# Choosing the gain of a dose map

A linewidth error that repeats from one exposure field to the next is called a fingerprint. A scanner can counter it by changing the dose along the scan. Three things stand between the measured map and a perfect correction: the slit smears the command, the measurement carries noise, and large commands have a price. The problems below turn these into one gain. At each **Predict** line, stop and commit to an answer before reading the solution.

**Conventions.** The coordinate along the scan is $x$, and the field has length $L$. Linewidth errors are measured from the target, so a positive error is a line that is too wide. A pattern of order $q$ has period $P=L/q$, with $q$ a positive whole number, and is written

$$e(x)=\mathrm{Re}\left[A\,e^{2\pi i x/P}\right].$$

If $A=a-ib$, this is $a\cos(2\pi x/P)+b\sin(2\pi x/P)$. The *power* of a pattern is its mean square over the field, averaged over the ensemble of fingerprints and measurement errors. Over whole periods the mean square of $e$ is $|A|^2/2$, so the fingerprint power is $S=\tfrac12\langle|A|^2\rangle$. We take $S>0$.

The command is a fractional dose change $\delta(x)$, small enough that the linewidth responds linearly, by $k\,\delta$ with $k=\partial w/\partial\ln D$, where $w$ is the linewidth and $D$ the dose. The product $u=k\delta$ is the command in linewidth units.

## Problem 1: What does the slit do to a command?

A uniform slit of width $s$ crosses the wafer at constant speed. The command $u(x)$ is the value set while the slit centre is at $x$, and it continues periodically beyond the field ends. Find the linewidth change delivered at a wafer point $y$ when $u(x)=\cos(2\pi x/P)$.

**Predict:** the command has its crest at $y$. Will the delivered change there be larger than, equal to, or smaller than the crest? And what happens when one period fits exactly into the slit?

### Solution

The point $y$ is lit while the slit centre lies between $y-s/2$ and $y+s/2$. Uniform illumination and constant speed give each of these positions equal weight. The delivered change is therefore a plain average:

$$\frac1s\int_{-s/2}^{s/2}\cos\frac{2\pi(y+t)}{P}\,dt .$$

Expand the cosine of the sum. The part with $\sin(2\pi t/P)$ is odd in $t$ and integrates to zero. The even part gives

$$\frac{\cos(2\pi y/P)}{s}\int_{-s/2}^{s/2}\cos\frac{2\pi t}{P}\,dt
=H\cos\frac{2\pi y}{P},\qquad
H=\frac{\sin(\pi s/P)}{\pi s/P}.$$

The same factor multiplies a sine command, because the averaging window is symmetric. A command of complex amplitude $U$ thus arrives with amplitude $HU$, and $H$ is real.

The crest is averaged with lower values beside it, so the delivered change is smaller. For $P=s$ the average covers one full period and $H=0$: the slit erases the command. For $P>s$ the factor is positive. For $s/2<P<s$ it is negative, so the delivered pattern has the opposite sign to the command.

## Problem 2: How much noise does a sparse map put into one pattern?

An electron microscope measures the linewidth at $n$ equally spaced sites $x_j=jL/n$, with $j=0,\dots,n-1$. Each reading has an independent error of mean zero and variance $\sigma^2$, uncorrelated with the fingerprint. The fingerprint contains no orders at or above $n/2$, and $0<q<n/2$. Estimate the amplitude $A$ of order $q$ and find the noise power $N$ of the estimate.

**Predict:** if the number of sites doubles, does the noise power in this one pattern stay the same, halve, or fall to a quarter?

### Solution

Write $\varphi_j=2\pi qj/n$ and project the readings $m_j$ onto the pattern:

$$Y=\frac2n\sum_{j=0}^{n-1}m_j\,e^{-i\varphi_j}.$$

First insert the fingerprint of order $q$, which is $\tfrac12(Ae^{i\varphi_j}+A^*e^{-i\varphi_j})$ at site $j$. The first term returns $A$. The second contains $\sum_j e^{-2i\varphi_j}$, a sum over roots of unity that vanishes because $2q$ is not a multiple of $n$.

Another order $p$ would enter $Y$ if $p+q$ or $p-q$ were a multiple of $n$. For $0\le p<n/2$ and $p\ne q$ neither can happen. This is where sparseness matters: an order $n-q$ would be indistinguishable from order $q$ at the sites, and the premise on the fingerprint excludes it.

So $Y=A+\nu$, where $\nu$ is the projected error. Independent errors add in variance:

$$\langle|\nu|^2\rangle=\frac{4}{n^2}\,n\sigma^2=\frac{4\sigma^2}{n}.$$

With the convention for power, half of this is the noise power:

$$N=\tfrac12\langle|\nu|^2\rangle=\frac{2\sigma^2}{n}.$$

Doubling the number of sites halves it.

## Problem 3: What does a trial gain cost?

The next exposure has the same fingerprint. The command is computed from the map by a gain $G$, so that $U=GY$. We allow $G$ to be complex, which would shift the pattern along the scan. The cost is the residual linewidth power plus $M$ times the command power, both in linewidth units, with $M>0$ a pure number:

$$J=\tfrac12\langle|A+HU|^2\rangle+\tfrac{M}{2}\langle|U|^2\rangle .$$

Express $J$ through $S$, $N$, $H$, $M$ and $G$.

**Predict:** the measurement error is not on the wafer when the map is taken. In which of the two terms will $N$ appear?

### Solution

Insert $U=G(A+\nu)$. The residual amplitude is

$$A+HG(A+\nu)=(1+HG)A+HG\,\nu .$$

The second piece is measurement error that the scanner has printed into the linewidth. Since $A$ and $\nu$ are uncorrelated and $\nu$ has mean zero, the cross terms average to zero. The residual power is

$$R=|1+HG|^2S+H^2|G|^2N .$$

The command acts on the whole measured map, fingerprint and error together, so its power is

$$C=|G|^2(S+N).$$

Thus $N$ appears in both terms. Expanding $|1+HG|^2=1+2H\,\mathrm{Re}\,G+H^2|G|^2$ and collecting powers of $G$,

$$J=R+MC=S+2HS\,\mathrm{Re}\,G+(H^2+M)(S+N)|G|^2 .$$

The linear term is the reward for pushing against the fingerprint. The quadratic term gathers everything that makes a strong push expensive.

## Problem 4: Which gain is best?

Minimise $J$ over all complex $G$.

**Predict:** will the best gain shift the pattern along the scan? Will blur, penalty and noise enter as one tangled expression, or will the noise separate from the rest?

### Solution

Set $Q=(H^2+M)(S+N)$, which is positive because $M>0$ and $S>0$. Completing the square gives

$$J=Q\left|G+\frac{HS}{Q}\right|^2+S-\frac{H^2S^2}{Q}.$$

The squared modulus cannot be negative, and it vanishes at one value of $G$. Hence the minimum lies at

$$\boxed{\,G=-\frac{H}{H^2+M}\;\frac{S}{S+N}\,}$$

The gain is real, so there is no shift along the scan. It is also a product, and each factor has a meaning that can be read off by switching the other difficulties off:

- With $H=1$ and $M=0$, the gain is $-S/(S+N)$. The amplitude $YS/(S+N)$ is then the linear estimate of $A$ with the least mean square error, and the command subtracts it.
- With $N=0$, the gain is $-H/(H^2+M)$. This is the best command for a fingerprint that is known without error.

The full rule is therefore "estimate first, then correct the estimate". The noise factor shrinks the map, and the first factor allows for the slit and the price of the command.

## Problem 5: How does blur shape the command, and what remains on the wafer?

(a) For fixed $M$ and positive $H$, find where the factor $H/(H^2+M)$ is largest.
(b) Find the residual power at the best gain.

**Predict:** as the slit blurs a pattern more strongly, should the command grow to make up for it, or shrink because the effort is wasted?

### Solution

**(a)** Differentiate with respect to $H$:

$$\frac{d}{dH}\,\frac{H}{H^2+M}=\frac{M-H^2}{(H^2+M)^2}.$$

The factor rises with $H$ below $\sqrt M$ and falls above it. Its maximum, at $H=\sqrt M$, is $1/(2\sqrt M)$. Both predictions are thus right, each on its own side. Starting from weak blur with $M<1$, a falling $H$ first calls for a stronger command. Once $H$ drops below $\sqrt M$, the command retreats, and at $H=0$ it is zero.

**(b)** Define

$$F=\frac{H^2}{H^2+M},\qquad W=\frac{S}{S+N}.$$

At the best gain $HG=-FW$. Put this into $R$ from Problem 3:

$$R=(1-FW)^2S+F^2W^2N=S-2FWS+F^2W^2(S+N).$$

Since $W(S+N)=S$, the last term is $F^2WS$, and

$$\frac RS=1-W\,F(2-F).$$

For $H\neq0$ we have $0<F<1$, so $F(2-F)$ is positive and $R<S$. With the right gain, a noisy map still lowers the residual power, whatever the finite value of $N$.

## Problem 6: A sparse map with equal signal and noise powers

Now apply the result to a model scanner and a model resist. The field is 30 mm long, and the fingerprint has order $q=2$ with a root-mean-square size of 0.4 nm. An electron microscope measures $n=8$ sites with a standard error of 0.8 nm each. The slit width is assumed to be 6 mm, the penalty is assumed to be $M=$ 0.1, and the dose sensitivity is assumed to be $k=-$40 nm per unit of fractional dose change, so lines narrow as the dose rises.

The eight made-up readings, in order of position, are 1.1, 0.6, -0.9, -0.2, 0.3, 0.9, -0.7 and -0.5 nm.

(a) Compare the signal and noise powers.
(b) Find the gain and the expected residual.
(c) Compare it with a command that fully inverts the blur.
(d) Write down the dose command.
(e) See how the gain changes with the order of the pattern and with the number of sites.

**Predict:** with signal and noise equal, how much of the fingerprint power would a full inversion of the blur remove?

### Solution

**(a) Powers.** The fingerprint power is the square of its root-mean-square size, $S=$ 0.160 nm². Problem 2 gives $N=2\sigma^2/n=$ 0.160 nm². The two are equal, so $W=1/2$.

**(b) Gain and residual.** For $S=N$ the general results become

$$G=-\frac{H}{2(H^2+M)},\qquad
\frac RS=\frac12\left[1+\left(\frac{M}{H^2+M}\right)^2\right].$$

The second follows from $1-\tfrac12F(2-F)=\tfrac12[1+(1-F)^2]$. It shows a floor: at equal powers the best gain leaves more than half of the fingerprint power for any $M>0$.

The period is $P=$ 15 mm, and the slit transfer is $H=$ 0.757. The blur-and-penalty factor $H/(H^2+M)$ is 1.12, which is above one: the command would overdrive a perfectly known fingerprint to offset the slit. The noise factor halves this, and the gain is

$G=$ −0.562.

The expected residual power is 0.511 of $S$. In root-mean-square terms, the error of this order falls from 0.4 nm to 0.286 nm.

**(c) Full inversion.** The gain $G=-1/H$ makes $1+HG=0$ and removes the whole fingerprint. The price is in the other term of $R$: it becomes $H^2G^2N=N$. Since $N=S$, the wafer ends with as much error power as it began with. The fingerprint has been exchanged for a printed copy of the measurement error, and the net removal is zero.

The inverting command also has more power than the best one. Command power scales as $G^2$, and the ratio is

$$\left(\frac{1/H}{H/[2(H^2+M)]}\right)^2=\left(\frac{2}{F}\right)^2,$$

which is 5.52 here.

A simpler rule, $G=-1$, copies the map with its sign reversed. It leaves $(1-H)^2S+H^2N$, or 0.632 of $S$. This is better than full inversion here, but worse than the best gain.

To compare these gains, the residual power $R$ and the cost $J$ are plotted against a real gain $G$ for order 2, with $S=N$, $H=$ 0.757 and $M=$ 0.1 held fixed. The cost is lowest at the best gain, while the residual alone has its minimum at a slightly stronger one. At full inversion the residual has climbed back to its value at $G=0$, where nothing is corrected.

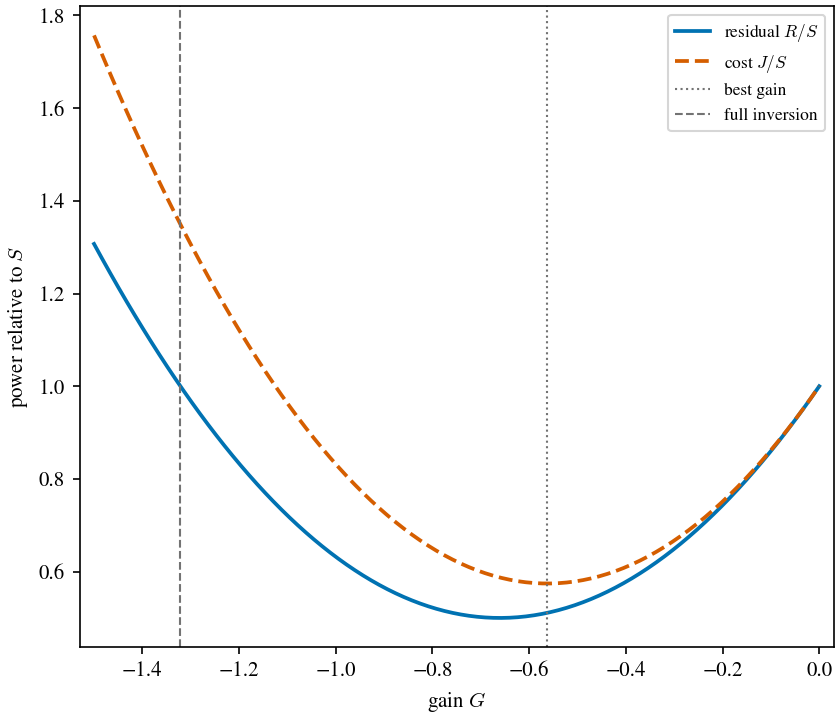

**(d) Dose command.** For $q=2$ and $n=8$ the phases $\varphi_j$ advance by a quarter turn per site. Writing $Y=Y_c-iY_s$, the projection reduces to sums with signs:

$$Y_c=\tfrac14(m_0-m_2+m_4-m_6),\qquad
Y_s=\tfrac14(m_1-m_3+m_5-m_7).$$

The readings give $Y_c=$ 0.750 nm and $Y_s=$ 0.550 nm. The dose command is $\delta=u/k$, so its two amplitudes are $GY_c/k$ and $GY_s/k$:

$$\delta(x)=\delta_c\cos\frac{2\pi x}{P}+\delta_s\sin\frac{2\pi x}{P},$$

with $\delta_c=$ 1.05 percent and $\delta_s=$ 0.773 percent. Check the sign: both $G$ and $k$ are negative, so a measured line that is too wide receives more dose, and more dose narrows it.

**(e) Other orders and more sites.** Orders 1, 2 and 3 all lie below $n/2=4$, and each receives the same noise power $2\sigma^2/n$. Patterns of different order are orthogonal over the field, so their powers add and each gain can be chosen separately.

**Predict:** if each order had the same fingerprint power $S$, which would get the strongest gain?

| Order | Period (mm) | $H$ | $G$ | $R/S$ |
|---|---|---|---|---|
| 1 | 30 | 0.935 | −0.480 | 0.505 |
| 2 | 15 | 0.757 | −0.562 | 0.511 |
| 3 | 10 | 0.505 | −0.711 | 0.540 |

The third order gets the strongest gain. All three values of $H$ lie above $\sqrt M=$ 0.316, the side on which more blur calls for more command. The residual grows with the order as well, because $M/(H^2+M)$ rises when $H$ falls.

Finally, return to order 2 and measure 32 equally spaced sites instead of 8, with the same error per site. The noise power falls to $S/4$, so $W$ rises from $1/2$ to $4/5$. The slit and penalty factor is unchanged. The gain becomes −0.900, and the expected residual power drops to 0.218 of $S$. The denser map earns a stronger command because more of what it shows is fingerprint.